# The tail of the Thomas–Fermi atom: exponent and amplitude from tabulated values

## Problem

Atomic units are used, with lengths in Bohr radii $a_0$. The electrons of a neutral atom are treated as a nonrelativistic, locally uniform Fermi gas at zero temperature, without exchange or correlation. They move in the electrostatic potential $\varphi$ of a point nucleus of charge $Z$ and of their own charge cloud. The density is $n=(2\varphi)^{3/2}/3\pi^2$, and Poisson's equation for $r>0$ is $\nabla^2\varphi=4\pi n$. With

$$\varphi=\frac{Z\chi(x)}{r},\qquad r=bx,\qquad b=\left(\frac{9\pi^2}{2^7Z}\right)^{1/3},$$

these relations become

$$\chi''=\frac{\chi^{3/2}}{x^{1/2}},\qquad \chi(0)=1,\qquad \chi(\infty)=0. \tag{1}$$

The following values are made for this exercise. They stand for a numerical solution of (1) rounded to four figures, so each $\chi_i$ is uncertain by half a unit of its last digit. The $x_i$ carry no error.

| Point $i$ | $x_i$ | $\chi_i$ |
|---|---|---|
| 1 | 300 | 4.549 × 10⁻⁶ |
| 2 | 3000 | 5.189 × 10⁻⁹ |
| 3 | 1000 | 1.351 × 10⁻⁷ |

**(a)** Find the power-law solution $\chi_S$ of the differential equation, and its density.

**(b)** Take as given that $y=\chi/\chi_S$ tends to 1 at large $x$, and describe it by the trial form

$$y=\left(1+\frac{\lambda w}{3}\right)^{-3/\lambda},\qquad w=Fx^{-\lambda}, \tag{2}$$

with positive unknowns $\lambda$ and $F$. Infer them from points 1 and 2, and check them with point 3.

**(c)** Derive how the rounding errors carry into $\lambda$ and $F$.

**(d)** Obtain the exponent from the differential equation, assess the trial form, and improve $F$.

**(e)** Decide whether the trial form with this exponent can also satisfy $\chi(0)=1$.

**(f)** Find the $x$ beyond which $\chi_S$ is good to ten per cent, with its error, and convert it to a radius for bismuth, $Z$ = 83.

## Solution

### (a) The power law

Inserting $\chi=Ax^{-p}$ with $A>0$ gives

$$p(p+1)A\,x^{-p-2}=A^{3/2}x^{-(3p+1)/2}.$$

The exponents agree for $p=3$, and the coefficients then agree for $A=p^2(p+1)^2$ = 144. This gives Sommerfeld's solution

$$\chi_S=\frac{A}{x^3}.$$

It solves the differential equation for all $x>0$, but it diverges at the origin and so violates $\chi(0)=1$. Since $Zb^3=9\pi^2/2^7$, the nuclear charge drops out of its potential and density:

$$\varphi_S=\frac{AZb^3}{r^4}=\frac{81\pi^2}{8r^4},\qquad n_S=\frac{3^5\pi}{8r^6}.$$

The atom's density is $n=y^{3/2}n_S$, so it approaches the same tail for every $Z$.

### (b) Inferring the parameters

The data give $y_i=x_i^3\chi_i/A$. Solving (2) for $w$ gives

$$w(y,\lambda)=\frac{3}{\lambda}\left(y^{-\lambda/3}-1\right),\qquad \ln F=\ln w(y_i,\lambda)+\lambda\ln x_i. \tag{3}$$

Points 1 and 2 must yield the same $F$, which leaves one equation for $\lambda$:

$$\ln\frac{y_1^{-\lambda/3}-1}{y_2^{-\lambda/3}-1}=\lambda\ln\frac{x_2}{x_1}. \tag{4}$$

The first-order form $y\approx1-w$ supplies a starting value, $\ln[(1-y_1)/(1-y_2)]/\ln(x_2/x_1)$ = 0.735. Solving (4) numerically and returning to (3) gives

$\lambda$ = 0.7706 and $F$ = 13.17.

With these parameters, (2) predicts $\chi_3$ = 1.3512 × 10⁻⁷. This lies within the rounding interval of the third value, which was not used in the fit.

### (c) Propagation of the errors

Let $\varepsilon_i=\delta\chi_i/\chi_i=\delta y_i/y_i$ be the relative error of a value, and $e_i$ its rounding bound, so that $|\varepsilon_i|\le e_i$. All errors are treated to first order. From (3),

$$\frac{\partial\ln w}{\partial\ln y}=-K,\qquad \frac{\partial\ln w}{\partial\lambda}=-\frac{1+K\ln y}{\lambda},\qquad K=\frac1w+\frac{\lambda}{3}.$$

Each point therefore imposes the condition

$$\delta\ln F=-K_i\varepsilon_i+L_i\,\delta\lambda,\qquad L_i=\ln x_i-\frac{1+K_i\ln y_i}{\lambda}. \tag{5}$$

The two conditions have the solution

$$\delta\lambda=\frac{K_2\varepsilon_2-K_1\varepsilon_1}{L_2-L_1},\qquad \delta\ln F=\frac{L_1K_2\varepsilon_2-L_2K_1\varepsilon_1}{L_2-L_1}. \tag{6}$$

| Point | $y_i$ | $w_i$ | $K_i$ | $L_i$ | $e_i$ | $K_ie_i$ |
|---|---|---|---|---|---|---|
| 1 | 0.85294 | 0.1624 | 6.42 | 5.730 | 1.1 × 10⁻⁴ | 7.1 × 10⁻⁴ |
| 2 | 0.97294 | 0.02753 | 36.6 | 8.011 | 9.6 × 10⁻⁵ | 0.0035 |

The factor $K$ grows as $1/w$, because the information lies in the difference $1-y$, which shrinks with distance. The outer point thus contributes the larger share of both errors. The worst case has $\varepsilon_1$ and $\varepsilon_2$ at their bounds with opposite signs, and gives

**$\lambda$ = 0.7706 ± 0.0019 and $F$ = 13.17 ± 0.15.**

The starting value in (b) lies outside this interval for $\lambda$. At the precision of these data, the terms beyond first order in $w$ must be kept.

### (d) The exponent from the equation

Substituting $\chi=Ay/x^3$ in (1) gives

$$x^2y''-6xy'+\sqrt{A}\,y=\sqrt{A}\,y^{3/2}.$$

With $y=1+u$, expansion of the right side gives

$$x^2u''-6xu'-6u=\tfrac92u^2+O(u^3). \tag{7}$$

The left side multiplies a power $x^{-\mu}$ by $P(\mu)=\mu^2+7\mu-6$. The linearised equation therefore has solutions with $\mu=(-7\pm\sqrt{73})/2$. The negative root makes $u$ grow with $x$ and is excluded by $y\to1$. The remaining root is

$$\lambda_0=\frac{\sqrt{73}-7}{2}.$$

Its value, 0.7720, lies within the interval inferred in (c).

For the next order, put $u=-w+c_2w^2$ with $w=Fx^{-\lambda_0}$. The terms in $w^2$ of (7) require $P(2\lambda_0)\,c_2=9/2$. Since $\lambda_0^2=6-7\lambda_0$, we have $P(2\lambda_0)=18-14\lambda_0$, and

$$\chi=\frac{A}{x^3}\left(1-Fx^{-\lambda_0}+c_2F^2x^{-2\lambda_0}-\dots\right),\qquad c_2=\frac{9}{36-28\lambda_0}.$$

This expansion leaves $F$ free. Indeed, if $\chi(x)$ solves the differential equation, so does $k^3\chi(kx)$ for any $k>0$. That scaling multiplies $F$ by $k^{-\lambda_0}$ and $\chi(0)$ by $k^3$, so $F$ is set by the condition at the nucleus.

The trial form with $\lambda=\lambda_0$ expands as $1-w+s_2w^2-\dots$, where $s_2=(3+\lambda_0)/6$. Its coefficient $s_2$ = 0.6287 differs from $c_2$ = 0.6257. At a given $y$, it therefore overestimates $w$ by the fraction $(s_2-c_2)w$ to leading order. This fraction is 4.8 × 10⁻⁴ at point 1 and 8.2 × 10⁻⁵ at point 2, in each case below the rounding bound $K_ie_i$.

Fixing $\lambda=\lambda_0$ removes the term $L_i\,\delta\lambda$ from (5), so point 1, with the smaller $K_ie_i$, gives the better amplitude. Its rounding bound on $F$ is 0.009, and the offset due to the trial form is 0.006. Using (3) and adding the two contributions gives

**$F$ = 13.27 ± 0.02.**

### (e) Sommerfeld's interpolation

As $x\to0$, the trial form gives $\chi\to A\,(\lambda_0F/3)^{-3/\lambda_0}$. This equals 1 if $F$ takes the value

$$F_S=\frac{3}{\lambda_0}\,A^{\lambda_0/3},$$

and (2) then becomes Sommerfeld's interpolation

$$\chi\approx\left[1+\left(\frac{x^3}{A}\right)^{\lambda_0/3}\right]^{-3/\lambda_0}.$$

It satisfies both boundary conditions and has the correct leading power and correction exponent. Its amplitude $F_S$ = 13.96, however, exceeds the result of (d) by 5.2 per cent, which is outside the uncertainty found there. The trial form with exponent $\lambda_0$ cannot both satisfy $\chi(0)=1$ and reproduce the data.

### (f) The ten per cent point

We measure the deviation relative to $\chi_S$, so the criterion is $y=y_*$ with $y_*$ = 0.9. Since $y$ in (2) rises monotonically towards 1, the deviation is smaller at all larger $x$. From (3),

$$x_*=\left[\frac{F}{w(y_*,\lambda)}\right]^{1/\lambda}.$$

We use the two-parameter fit of (b). At fixed $y_*$, variation of (3) gives $\delta\ln F=\lambda\,\delta\ln x_*+L_*\,\delta\lambda$, where $L_*$ is the quantity $L$ of (5) evaluated at $(x_*,y_*)$. Inserting (6) yields

$$\delta\ln x_*=-\frac{(L_2-L_*)K_1\varepsilon_1+(L_*-L_1)K_2\varepsilon_2}{\lambda\,(L_2-L_1)}.$$

Here $L_*$ = 6.265 lies between $L_1$ and $L_2$. The error is thus $-1/\lambda$ times a weighted mean of the $K_i\varepsilon_i$, and the worst case has errors of equal sign:

**$x_*$ = 516.6 ± 0.9.**

Adding the separate bounds on $F$ and $\lambda$ would give ± 15 instead. That bound is wider because it ignores the correlation between the two errors in (6). The exponent and amplitude of (d) give $x_*$ = 516.2, within the stated interval.

The ratio $y=\chi/\chi_S$ is plotted against $x$ for the trial form (2) with $\lambda$ = 0.7706 and $F$ = 13.17, which passes through the three tabulated values and crosses $y_*$ = 0.9 at $x_*$ = 516.6. The first-order form $1-w$ with the same parameters falls increasingly below it towards small $x$. Sommerfeld's interpolation, with its larger amplitude $F_S$ = 13.96, also lies below the data and reaches $y_*$ too far out.

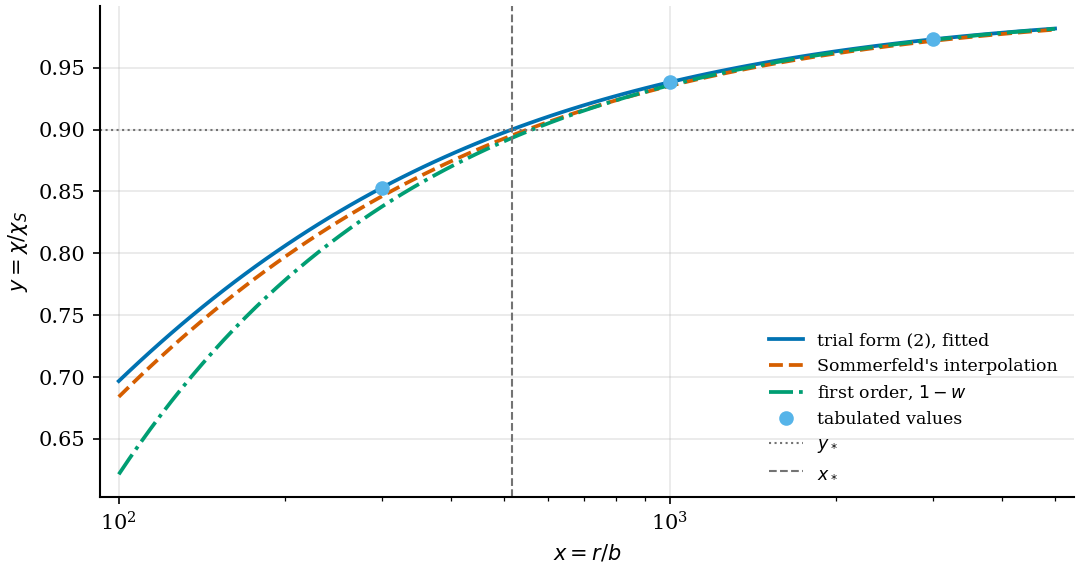

For bismuth, $b$ = 0.2030 $a_0$, so the radius in the Thomas–Fermi model is

**$r_*=bx_*$ = (104.9 ± 0.2) $a_0$ = (5.55 ± 0.01) nm.**

Because $y<1$ in (2), the number of electrons beyond this radius obeys

$$N(r>r_*)<\int_{r_*}^{\infty}4\pi r^2n_S\,dr=\frac{81\pi^2}{2r_*^3}.$$

The region in which $\chi_S$ is good to ten per cent therefore contains less than 3.5 × 10⁻⁴ of an electron, out of the 83 electrons of the model atom.